# Oxygen on a CdSe film: what moves the surface barrier?

**Question.** Oxygen adsorbs on an n-type CdSe film, and each adsorbed molecule binds one electron from the film. After a fixed exposure time, how do the barrier $U$, the adsorbed charge number $N$ per area and the Elovich constant $b$ respond when one condition is changed: the pressure, the moment at which the pressure is raised, the donor density, or the temperature?

**Result used.** With $e>0$, $\varepsilon=\varepsilon_r\varepsilon_0$ and $N(0)=0$,

$$\frac{dN}{dt}=k\,p\,n_b\,e^{-N^2/N_0^2},\qquad N_0^2=\frac{2\varepsilon N_D kT}{e^2},\qquad \frac{\sqrt\pi}{2}\,\mathrm{erfi}\!\left(\frac{N}{N_0}\right)=\frac{k\,p\,n_b\,t}{N_0}.$$

In the product $kT$, $k$ is the Boltzmann constant; in $k\,p\,n_b$ it is the rate coefficient. From here on the rate coefficient is written $\kappa$.

## Comments on the derivation

**At $N_0^2$: where the square comes from.** The donors, of uniform density $N_D$, are taken as fully ionized, and free carriers are left out of the charge in a layer of width $W$. Neutrality gives $N=N_DW$. At depth $x$ the field has magnitude $eN_D(W-x)/\varepsilon$, so the upward band bending is

$$U=e\int_0^W\frac{eN_D(W-x)}{\varepsilon}\,dx=\frac{e^2N_D W^2}{2\varepsilon}=\frac{e^2N^2}{2\varepsilon N_D}=kT\,\frac{N^2}{N_0^2}.$$

Thus $N_0$ is the charge number per area at which $U=kT$.

**At the rate: what is assumed.** Electron transfer limits the rate, and electrons at the surface have the Boltzmann density $n_be^{-U/kT}$. Free sites are not used up, and no electron returns to the film. Full ionization sets $n_b=N_D$.

**At erfi: one separation.** Put $u=N/N_0$ and $\tau=\kappa p n_b t/N_0$. Separating variables gives

$$F(u)\equiv\int_0^u e^{x^2}dx=\tau ,$$

and $F(u)=\tfrac{\sqrt\pi}{2}\mathrm{erfi}(u)$ by the definition of erfi.

**At "$U$ is near $kT\ln t$": which logarithm?** By L'Hôpital's rule, $F(u)$ divided by $e^{u^2}/(2u)$ tends to 1 for large $u$. Hence

$$U=kT\,[\ln\tau+\ln(2u)+o(1)].$$

The argument is the dimensionless $\tau$, and $N=N_0\sqrt{U/kT}$ grows to leading order as $N_0\sqrt{\ln\tau}$. The local slope follows from $du/d\tau=e^{-u^2}$:

$$\frac{dU}{d\ln\tau}=kT\,g,\qquad g=2u\,e^{-u^2}F(u).$$

The difference $F-e^{u^2}/(2u)$ has the positive derivative $e^{u^2}/(2u^2)$ and is already positive at $u=1$. So $g>1$ for $u\ge1$: there the barrier climbs faster than $kT\ln t$.

**At $b$: a tangent.** The Elovich law is $dN/dt=a\,e^{-bN}$. Matching the slope of the logarithm of the rate gives

$$b=-\frac{d}{dN}\ln\frac{dN}{dt}=\frac{2N}{N_0^2}=\frac{2u}{N_0}.$$

Since $-N^2/N_0^2$ is concave, it lies below its tangent. An Elovich law fitted at one point therefore overestimates later uptake.

## The reference state

The permittivity is the compiled static value for wurtzite CdSe, $\varepsilon_r=$ 9.5 (300 K, direction not given; Rakita 2019). The model film is 500 nm thick, at 300 K, exposed to 100 Pa of oxygen for 1000 s. Assumed are $N_D=$ 10¹⁷ cm$^{-3}$ and $\kappa=$ 2 × 10⁻⁷ m s$^{-1}$ Pa$^{-1}$.

These give $N_0=$ 1.65 × 10¹¹ cm$^{-2}$, $\tau=$ 1.21 × 10⁶ and $u=$ 4.01. The state after exposure is

- $N=$ 6.60 × 10¹¹ cm$^{-2}$,
- $U=$ 415 meV,
- $b=$ 4.86 × 10⁻¹¹ cm$^2$,
- $W=$ 66.0 nm.

## Prediction by reasoning

In each case all other parameters, including $\varepsilon_r$ and $\kappa$, keep their reference values.

**1. Pressure ten times higher from the start.** $N_0$ stays and $\tau$ grows tenfold. $U$ should rise by about $kT\ln10$, and by somewhat more because $g>1$. Both $N=N_0u$ and $b=2u/N_0$ rise.

**2. Pressure ten times higher during the second half.** For a varying pressure, $pt$ is replaced by $\int p\,dt$. The exposure is then $\tfrac12+\tfrac{10}{2}=\tfrac{11}{2}$ times the reference. At the step the rate jumps tenfold while $N$, $U$ and $b$ are continuous. By the end $U$ has gained about $kT\ln\tfrac{11}{2}$, which is less than in case 1.

**3. Donor density four times higher.** Two effects enter: $n_b$ grows fourfold and $N_0$ doubles, so $\tau$ doubles. $U$ should rise by about $kT\ln2$. Since $u$ also rises, $N$ more than doubles.

The trap is $b=2N/N_0^2$: more charge seems to mean a larger $b$. But $N_0^2$ has grown fourfold. Because $F$ is convex with $F(0)=0$, doubling $\tau$ less than doubles $u$, so $b=2u/N_0$ falls.

**4. Temperature raised to 330 K.** At a given $N$ the barrier $e^2N^2/(2\varepsilon N_D)$ contains no temperature, while the Boltzmann factor grows. Every charge is reached sooner, so $N$ and $U$ at fixed time rise.

For the size, keep $u$ fixed first: $U=kTu^2$ then rises by $U\,\Delta T/T$. In fact $\tau\propto T^{-1/2}$ lowers $u$, so the true gain is smaller. With $u$ lower and $N_0$ higher, $b$ falls.

For small changes the same scalings give

$$\frac{\partial U}{\partial\ln p}=kT\,g,\qquad \frac{\partial U}{\partial\ln N_D}=\frac{kT\,g}{2},\qquad \frac{\partial U}{\partial\ln T}=U-\frac{kT\,g}{2}.$$

At the reference state $g=$ 1.035.

## Prediction by calculation

Solving $F(u)=\tau$ anew for each case gives the following changes; primes mark the changed state.

| Change | Estimated $\Delta U$ / meV | Calculated $\Delta U$ / meV | $N'/N$ | $b'/b$ |
|---|---:|---:|---:|---:|
| 1. Pressure × 10 | 59.5 | 61.4 | 1.07 | 1.07 |
| 2. Pressure × 10, second half | 44.1 | 45.5 | 1.05 | 1.05 |
| 3. Donor density × 4 | 17.9 | 18.5 | 2.04 | 0.511 |
| 4. Temperature to 330 K | 41.5 | 40.1 | 1.05 | 0.952 |

All predicted signs are confirmed. In cases 1 to 3 the calculated gain exceeds the estimate; in case 4 it is smaller. In every case $W=N/N_D$ stays below the film thickness, as the barrier formula requires.

The plot below shows the barrier $U$ during the exposure for the reference state and the four changes, with all other parameters at their reference values. In case 2 the barrier follows the reference curve up to the pressure step at 500 s, then climbs steeply. By the end it has overtaken cases 3 and 4 but remains below case 1.

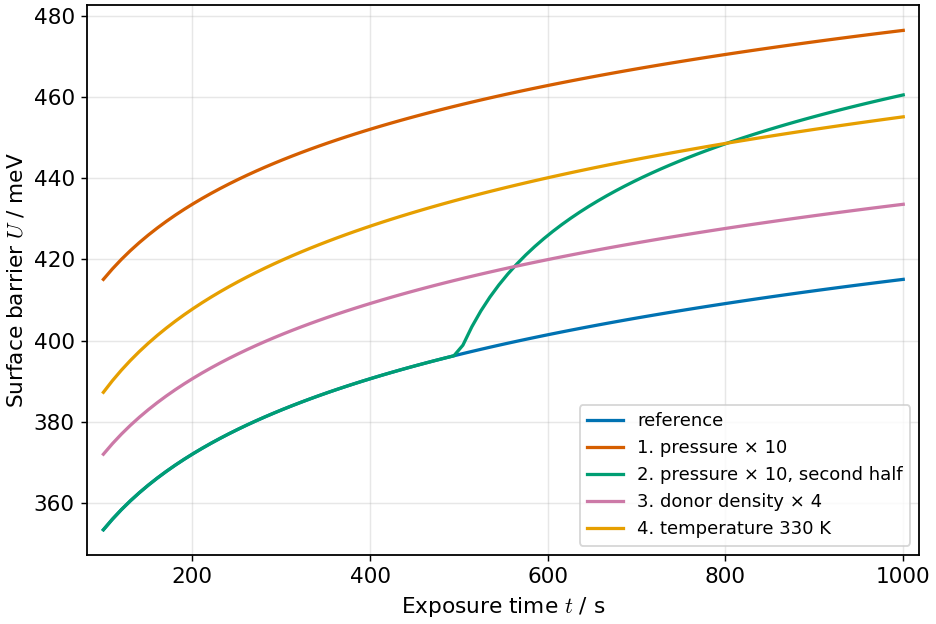

**A check on the Elovich tangent.** Since $p$ and $t$ enter as a product, case 1 also describes an exposure ten times longer at the old pressure. Integrating the Elovich law from the reference point $(t_1,N_1)$, where the rate is $r_1$, gives

$$N-N_1=\frac1b\ln[1+b\,r_1(t-t_1)].$$

Here $b\,r_1t_1=g$, so at $t=10t_1$ the tangent predicts an additional $\ln(1+9g)/b=$ 4.80 × 10¹⁰ cm$^{-2}$. The full solution gives 4.72 × 10¹⁰ cm$^{-2}$. The tangent overshoots, as its position above the concave curve demands.

**Answer.** All four changes raise the barrier and the adsorbed charge. The Elovich constant separates them: more exposure raises $b$, whereas more donors or a higher temperature lower it.